# Choosing one starting guess for five Newton searches

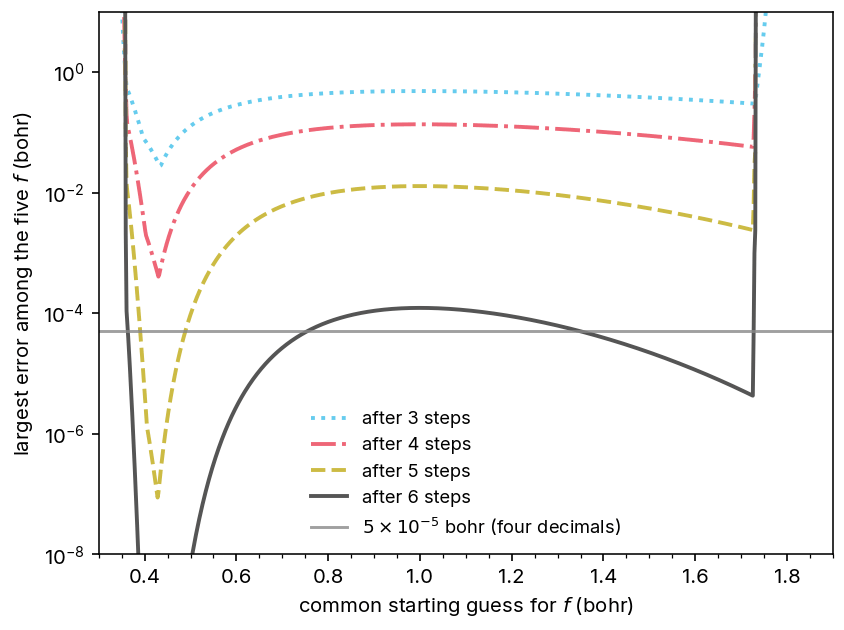

**Problem.** Two electrons share the spherical model density $n(r)=(2/\pi)e^{-2r}$ ($r$ in bohr). If only their mean repulsion is minimised, with kinetic energy left out, they sit on opposite sides of the centre. An electron at distance $r$ then has its partner at distance $f$, fixed by

$$N_e(f)=2-N_e(r),$$

where $N_e(r)$ is the mean number of electrons inside radius $r$. You need $f$ for $r=0.25$, 0.5, 1, 2 and 3 bohr, correct to four decimals. Newton's method is to start all five searches from the same guess. Choose that guess so that the fewest steps suffice.

**1. Fix the number of steps.** Each curve shows the worst of the five errors, so a setting passes only where its curve lies below the grey horizontal line. The dotted and dash-dotted curves never get there. The dashed one does, in a single narrow valley, so five steps are the minimum.

**2. Place the guess.** Read the two guesses at which the dashed curve crosses the line. They are about 0.1 bohr apart, and their midpoint is close to 0.44 bohr. Take that as the design value.

**3. See why it works.** A Newton step is the missing charge divided by the slope $N_e'(x)=8x^2e^{-2x}$. The hardest target over most of the range is the most distant partner, at $f=3.97$ bohr, where $N_e=1.971$. Compare the first step towards it from two guesses:

- From 1.00 bohr: $1.00+(1.971-0.647)/1.083=2.22$ bohr.
- From 0.44 bohr: $0.44+(1.971-0.119)/0.642=3.32$ bohr.

The slope is greatest at 1 bohr, the most probable distance of an electron from the centre. Starting there makes the step short, which is why all four curves have a broad hump at that guess.

**4. Price the alternative.** At 1 bohr, the solid curve is still above the line, so six steps fail. Near a solution, each Newton error is roughly proportional to the square of the previous one. On the hump, the error falls from about $1.3\times10^{-2}$ to $1.2\times10^{-4}$ between steps five and six, which gives a factor of about 0.7 per bohr. A seventh step should therefore leave about $0.7\times(1.2\times10^{-4})^2\approx10^{-8}$ bohr. The five searches would take 35 steps in all, against 25 from 0.44 bohr.

**5. Check the margin.** Just left of the valley, the curves shoot up. There the small slope makes first steps too long, and a search can be thrown back towards the centre, where the slope almost vanishes. If you want more distance from this edge, start at 0.5 bohr and pay for a sixth step.

**Choice:** 0.44 bohr with five steps. For other radii or another density, the valley must be located again.